\section*{Where programming stops: a guided chain of problems}

A floating gate lies between a grounded channel and a control gate held at the constant voltage $V_{CG}>0$. The tunnel oxide, of thickness $t_{ox}$, separates it from the channel. The interpoly dielectric, of thickness $t_{ipd}$, separates it from the control gate. Both tunnelling areas equal $A$.

The following premises hold throughout.
\begin{itemize}
\item The electrodes are equipotentials, flat-band offsets are neglected, and the dielectrics hold no charge. The field in each dielectric is therefore the voltage across it divided by its thickness.
\item The capacitances are constant during the pulse. Source, drain and body are grounded, and the parasitic capacitance $C_p$ connects the floating gate to grounded nodes and carries no tunnel current.
\item Both dielectrics obey the same Fowler--Nordheim law $J(E)$, where $J$ is the magnitude of the current density and $E$ the magnitude of the field.
\end{itemize}

The charge $Q$ on the floating gate is counted with its sign, so stored electrons make $Q$ negative. The threshold shift $\Delta V_T$ is measured at the control gate, relative to the cell with $Q=0$. At each pause, cover the lines below it and commit to an answer first.

\subsection*{Problem 1: From charge to potential and threshold}

Let $C_{CG}$ and $C_{tun}$ be the capacitances from the floating gate to the control gate and to the channel. Put $C_T=C_{CG}+C_{tun}+C_p$ and $a=C_{CG}/C_T$. Find the floating-gate potential $V_{FG}$ during the pulse, and find $\Delta V_T$ as a function of $Q$.

\textbf{Solution.} The charge on the floating gate is the sum of the charges on its capacitor faces:
\begin{equation}
Q=C_{CG}(V_{FG}-V_{CG})+(C_{tun}+C_p)V_{FG}.
\label{eq:charge}
\end{equation}
Collecting the terms in $V_{FG}$ gives
\begin{equation}
V_{FG}=aV_{CG}+\frac{Q}{C_T}.
\label{eq:vfg}
\end{equation}

\textbf{Pause and predict.} Which capacitance converts charge into threshold shift: $C_T$ or $C_{CG}$?

It is $C_{CG}$. Reading takes place at fixed source, drain and body voltages, and the channel reaches threshold at one fixed value $V_{FG}=v$. The charge on all faces that do not look at the control gate is then a fixed number $G(v)$, even if the channel capacitance depends on voltage. At threshold,
\begin{equation}
Q=C_{CG}(v-V_T)+G(v).
\end{equation}
Subtracting the same equation for $Q=0$ removes $v$ and $G(v)$:
\begin{equation}
\Delta V_T=-\frac{Q}{C_{CG}}.
\label{eq:shift}
\end{equation}
Stored electrons raise the threshold. Eliminating $Q$ between \eqref{eq:vfg} and \eqref{eq:shift}, with $C_{CG}/C_T=a$, links the potential during the pulse to the shift reached so far:
\begin{equation}
V_{FG}=a\,(V_{CG}-\Delta V_T),\qquad
\Delta V_T=V_{CG}-\frac{V_{FG}}{a}.
\label{eq:link}
\end{equation}

\subsection*{Problem 2: Two currents and their balance}

For $0<V_{FG}<V_{CG}$, write the rate equation for $Q$ and find the condition under which the charge stops changing.

\textbf{Solution.} The two fields are
\begin{equation}
E_{ox}=\frac{V_{FG}}{t_{ox}},\qquad
E_{ipd}=\frac{V_{CG}-V_{FG}}{t_{ipd}}.
\label{eq:fields}
\end{equation}
Electrons move towards the higher potential. They enter the floating gate from the channel and leave it for the control gate. Entering electrons lower $Q$ and leaving electrons raise it, so
\begin{equation}
\frac{dQ}{dt}=A\left[J(E_{ipd})-J(E_{ox})\right].
\label{eq:rate}
\end{equation}

\textbf{Pause and predict.} Does the stationary state require zero current, equal voltages or equal fields?

The areas are equal, so $dQ/dt=0$ means $J(E_{ipd})=J(E_{ox})$. To infer equal fields, one must know that $J$ takes each value once. The Fowler--Nordheim law with positive constants $\mathcal A$ and $B$ is
\begin{equation}
J(E)=\mathcal A E^2e^{-B/E},\qquad
J'(E)=\mathcal A(2E+B)e^{-B/E}.
\label{eq:fn}
\end{equation}
For $E>0$ the derivative is positive, so $J$ increases strictly. Equal currents therefore imply equal fields:
\begin{equation}
\frac{V_{FG}}{t_{ox}}=\frac{V_{CG}-V_{FG}}{t_{ipd}}.
\end{equation}
Solving for the potential, and marking stationary values by a star,
\begin{equation}
V_{FG}^*=sV_{CG},\qquad s=\frac{t_{ox}}{t_{ox}+t_{ipd}},\qquad
E^*=\frac{V_{CG}}{t_{ox}+t_{ipd}}.
\label{eq:star}
\end{equation}
A current still flows through both dielectrics. The floating gate gains and loses electrons at the same rate. The constants $\mathcal A$ and $B$ have dropped out of the stationary potential.

\subsection*{Problem 3: Does the cell reach this state?}

Show that the potential moves towards $V_{FG}^*$ from either side.

\textbf{Solution.} At constant $V_{CG}$, equation \eqref{eq:vfg} gives $C_T\,dV_{FG}/dt=dQ/dt$. Hence
\begin{equation}
C_T\frac{dV_{FG}}{dt}=A\left[J\!\left(\frac{V_{CG}-V_{FG}}{t_{ipd}}\right)-J\!\left(\frac{V_{FG}}{t_{ox}}\right)\right].
\label{eq:vrate}
\end{equation}

\textbf{Pause and predict.} Suppose $V_{FG}$ lies below $V_{FG}^*$. Which dielectric carries the larger current, and does the threshold rise or fall?

Below $V_{FG}^*$ the tunnel-oxide field is smaller than $E^*$ and the interpoly field is larger. The interpoly current wins, electrons leave on balance, and $V_{FG}$ rises. By \eqref{eq:link} the threshold falls. Above $V_{FG}^*$ both inequalities reverse: electrons accumulate, $V_{FG}$ falls and the threshold rises.

The right-hand side of \eqref{eq:vrate} decreases strictly with $V_{FG}$ and has one zero between $0$ and $V_{CG}$. Every start in this interval therefore leads monotonically to $V_{FG}^*$. The initial charge fixes the direction of the transient, but not its end point.

\subsection*{Problem 4: The saturated threshold shift}

Express the final threshold shift in terms of $V_{CG}$, the two thicknesses and $a$. When does a neutral cell gain electrons?

\textbf{Solution.} Insert $V_{FG}^*$ from \eqref{eq:star} into \eqref{eq:link}:
\begin{equation}
\boxed{\;\Delta V_T^*=V_{CG}\left[1-\frac{t_{ox}}{a\,(t_{ox}+t_{ipd})}\right]\;}
\label{eq:result}
\end{equation}

\textbf{Pause and predict.} Must this quantity be positive because the control gate is positive?

No. The bracket equals $1-s/a$, whose sign depends on two voltage divisions. The capacitances set the potential at the start, while the thicknesses set it at the end. A neutral cell starts at $V_{FG}=aV_{CG}$ and finishes at $sV_{CG}$. This gives three cases:
\begin{itemize}
\item If $a>s$, the neutral cell gains electrons and $\Delta V_T^*>0$.
\item If $a=s$, the neutral cell is already stationary.
\item If $a<s$, the neutral cell loses electrons and $\Delta V_T^*<0$.
\end{itemize}
In the third case the threshold can still rise during the pulse, provided that the cell starts with a threshold below $\Delta V_T^*$. The rise then ends at a negative shift.

\subsection*{Problem 5: What the dielectrics allow}

Let both main capacitors be parallel plates of area $A$, with permittivities $\varepsilon_{ox}$ and $\varepsilon_{ipd}$. Define $r=\varepsilon_{ipd}/\varepsilon_{ox}$ and $q=C_p/C_{tun}$. Rewrite \eqref{eq:result} so that its sign can be read from $r$ and $q$. Then set $r=1$.

\textbf{Solution.} The parallel-plate formulas give
\begin{equation}
\frac{C_{CG}}{C_{tun}}=r\,\frac{t_{ox}}{t_{ipd}},\qquad
\frac1a=1+\frac{(1+q)\,t_{ipd}}{r\,t_{ox}}.
\label{eq:coupling}
\end{equation}
Multiplication by $s$ yields
\begin{equation}
\frac{s}{a}=\frac{r\,t_{ox}+(1+q)\,t_{ipd}}{r\,(t_{ox}+t_{ipd})}.
\end{equation}
Subtracting this from 1 cancels the terms in $t_{ox}$:
\begin{equation}
\Delta V_T^*=V_{CG}\,\frac{t_{ipd}}{t_{ox}+t_{ipd}}\left(1-\frac{1+q}{r}\right).
\label{eq:materials}
\end{equation}
The final shift is positive exactly when $r>1+q$.

\textbf{Pause and predict.} Now give both dielectrics the same permittivity. Can a thicker interpoly layer make the final shift positive?

It cannot. With $r=1$,
\begin{equation}
\Delta V_T^*=-q\,V_{CG}\,\frac{t_{ipd}}{t_{ox}+t_{ipd}}\le 0.
\label{eq:matched}
\end{equation}
The thicknesses change the size of the shift but not its sign. The charges on the faces show why. Equal fields and equal permittivities put charges of equal size and opposite sign on the two main faces of the floating gate. These charges cancel, which leaves the charge on the parasitic capacitor:
\begin{equation}
Q^*=C_pV_{FG}^*\ge 0.
\label{eq:qstar}
\end{equation}
Without parasitic capacitance the floating gate ends neutral. With it, the floating gate ends short of electrons.

This also bounds the coupling ratio. Equation \eqref{eq:coupling} with $r=1$ gives $a\le s$, with equality for $C_p=0$. A positive saturated shift in this equal-area model therefore needs an interpoly permittivity larger than that of the tunnel oxide, even though the two tunnelling laws agree.

\subsection*{Problem 6: How quickly is the limit approached?}

Keep the parallel plates with a common permittivity $\varepsilon$. Find the time constant close to saturation. Then find the time in which a neutral cell with $a<s$ covers half of its way to the final threshold.

\textbf{Solution.} Measure the remaining distance by $\delta=1-V_{FG}/V_{FG}^*$, and let $\rho=t_{ox}/t_{ipd}$. The fields become
\begin{equation}
E_{ox}=E^*(1-\delta),\qquad E_{ipd}=E^*(1+\rho\delta).
\end{equation}
With $b=B/E^*$, write the current density as $J(eE^*)=J(E^*)\,j(e)$, where
\begin{equation}
j(e)=e^2\exp\!\left[b\left(1-\frac1e\right)\right].
\end{equation}
Equation \eqref{eq:vrate} then reads
\begin{equation}
\frac{d\delta}{dt}=-\frac{A\,J(E^*)}{C_TV_{FG}^*}\left[j(1+\rho\delta)-j(1-\delta)\right].
\label{eq:delta}
\end{equation}

\textbf{Pause and predict.} To first order in $\delta$, do the changes in the two currents add or subtract in the bracket?

They add. One field rises while the other falls, and the bracket takes the difference of the currents. Since $j'(1)=2+b$, the bracket is $(2+b)(1+\rho)\delta$ to first order. The distance therefore decays as $e^{-t/\tau}$ near saturation, with
\begin{equation}
\tau=\frac{C_TV_{FG}^*}{A\,J(E^*)(2+b)(1+\rho)}.
\end{equation}
Now use $V_{FG}^*=E^*t_{ox}$, $J(E^*)(2+b)=E^*J'(E^*)$ and $C_T=\varepsilon A/(a\,t_{ipd})$. The area cancels:
\begin{equation}
\tau=\frac{s}{a}\,\frac{\varepsilon}{J'(E^*)}.
\label{eq:tau}
\end{equation}

For the full nonlinear law, separate the variables in \eqref{eq:delta}. A neutral cell starts at $\delta_0=1-a/s$, so its halving time is
\begin{equation}
t_{1/2}=\tau(2+b)(1+\rho)\int_{\delta_0/2}^{\delta_0}
\frac{d\delta}{j(1+\rho\delta)-j(1-\delta)}.
\label{eq:half}
\end{equation}
By \eqref{eq:link}, the distance of the threshold from its final value is proportional to $\delta$. The same time therefore halves the remaining threshold change.

\subsection*{Problem 7: The planar test cell}

A planar test cell has $t_{ox}=8$ nm, $t_{ipd}=16$ nm, $V_{CG}=15$ V and $a=0.32$. Treat it as a model with equal areas, parallel plates and a common permittivity.
\begin{enumerate}
\item[(a)] Find the stationary potential, field and threshold shift.
\item[(b)] Compare a neutral start with an erased start at $\Delta V_T=-2$ V.
\item[(c)] Confirm the shift from the parasitic charge.
\item[(d)] Estimate the time scale.
\item[(e)] Find what changes when the interpoly permittivity is raised.
\end{enumerate}

\textbf{Pause and predict.} Compare $a$ with $s$ before calculating any voltage. Will the neutral cell be programmed?

\textbf{Solution.} (a) The thickness ratio is $s=0.333$, which exceeds $a=0.32$. The neutral cell will lose electrons. From \eqref{eq:star}, $V_{FG}^*=5$ V and $E^*=0.625$ V/nm. The saturated shift from \eqref{eq:result} is
\begin{equation}
\Delta V_T^*=-0.625\ \mathrm{V}.
\end{equation}

(b) Equations \eqref{eq:link} and \eqref{eq:fields} give the two starts and their common end:

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Neutral start & Erased start & Saturation \\
\hline
$\Delta V_T$ (V) & 0 & $-2$ & $-0.625$ \\
$V_{FG}$ (V) & 4.80 & 5.44 & 5 \\
$E_{ox}$ (V/nm) & 0.600 & 0.680 & 0.625 \\
$E_{ipd}$ (V/nm) & 0.6375 & 0.5975 & 0.625 \\
\hline
\end{tabular}
\end{center}

In the neutral cell the interpoly field is the larger one, so the threshold falls. In the erased cell the tunnel-oxide field is the larger one, so the threshold rises by 1.38 V before it saturates. The positive pulse programs the erased cell upwards, but it does not bring the cell back to neutrality.

(c) The given coupling ratio fixes the parasitic capacitance:
\begin{equation}
\frac{C_p}{C_{CG}}=\frac1a-1-\frac{t_{ipd}}{t_{ox}}=0.125.
\end{equation}
It equals $1/a-1/s$ and is positive because $a<s$. Equations \eqref{eq:shift} and \eqref{eq:qstar} give $\Delta V_T^*=-(C_p/C_{CG})V_{FG}^*=-0.625$ V, in agreement with part (a).

(d) Take an assumed relative permittivity of 4 and the assumed tunnelling constants $\mathcal A=0.001$ mA/V$^2$ and $B=25$ V/nm. Equation \eqref{eq:tau} gives $\tau=331$ s for this model. The integral in \eqref{eq:half} gives $t_{1/2}=271$ s from the neutral start, which is longer than the value $\tau\ln2=229$ s of the linearised law. A shorter pulse leaves more than half of the threshold change undone. These times depend on the assumed constants, whereas the end point in part (a) does not.

The two current densities cross at $V_{FG}^*=5$ V when they are plotted against the floating-gate potential, with $V_{CG}=15$ V, $t_{ox}=8$ nm, $t_{ipd}=16$ nm and the assumed tunnelling constants held fixed. To the left of the crossing, where the neutral cell starts at 4.80 V, the interpoly current is the larger one. To the right, where the erased cell starts at 5.44 V, the tunnel-oxide current is the larger one, so both cells move towards the crossing.

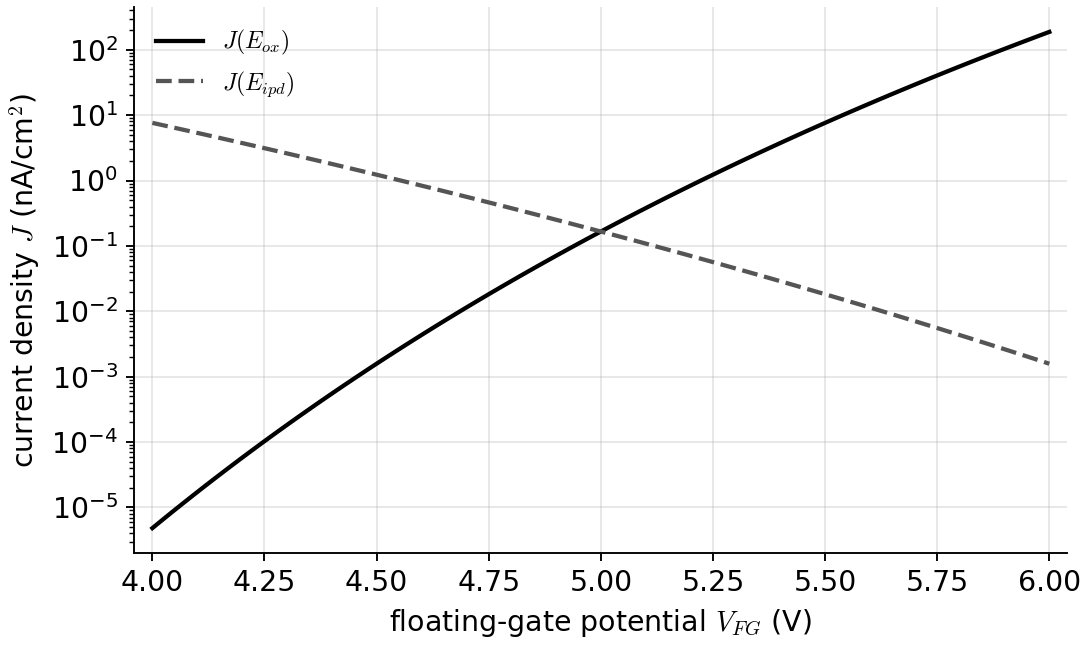

\textbf{Pause and predict.} If the interpoly permittivity is raised while the thicknesses, $C_{tun}$, $C_p$ and the tunnelling laws stay fixed, does the final floating-gate potential change?

(e) The final potential stays at 5 V, because equal fields still fix it. The coupling ratio changes, and with it the charge needed to reach that potential. Here $q=C_p/C_{tun}=0.0625$, so the final shift becomes positive for $r>1.0625$. For an assumed ratio $r=2$, equation \eqref{eq:coupling} gives $a=0.485$, and \eqref{eq:materials} gives $\Delta V_T^*=4.69$ V. The original cell, with $r=1$ and $a=0.32$, saturates at $-0.625$ V.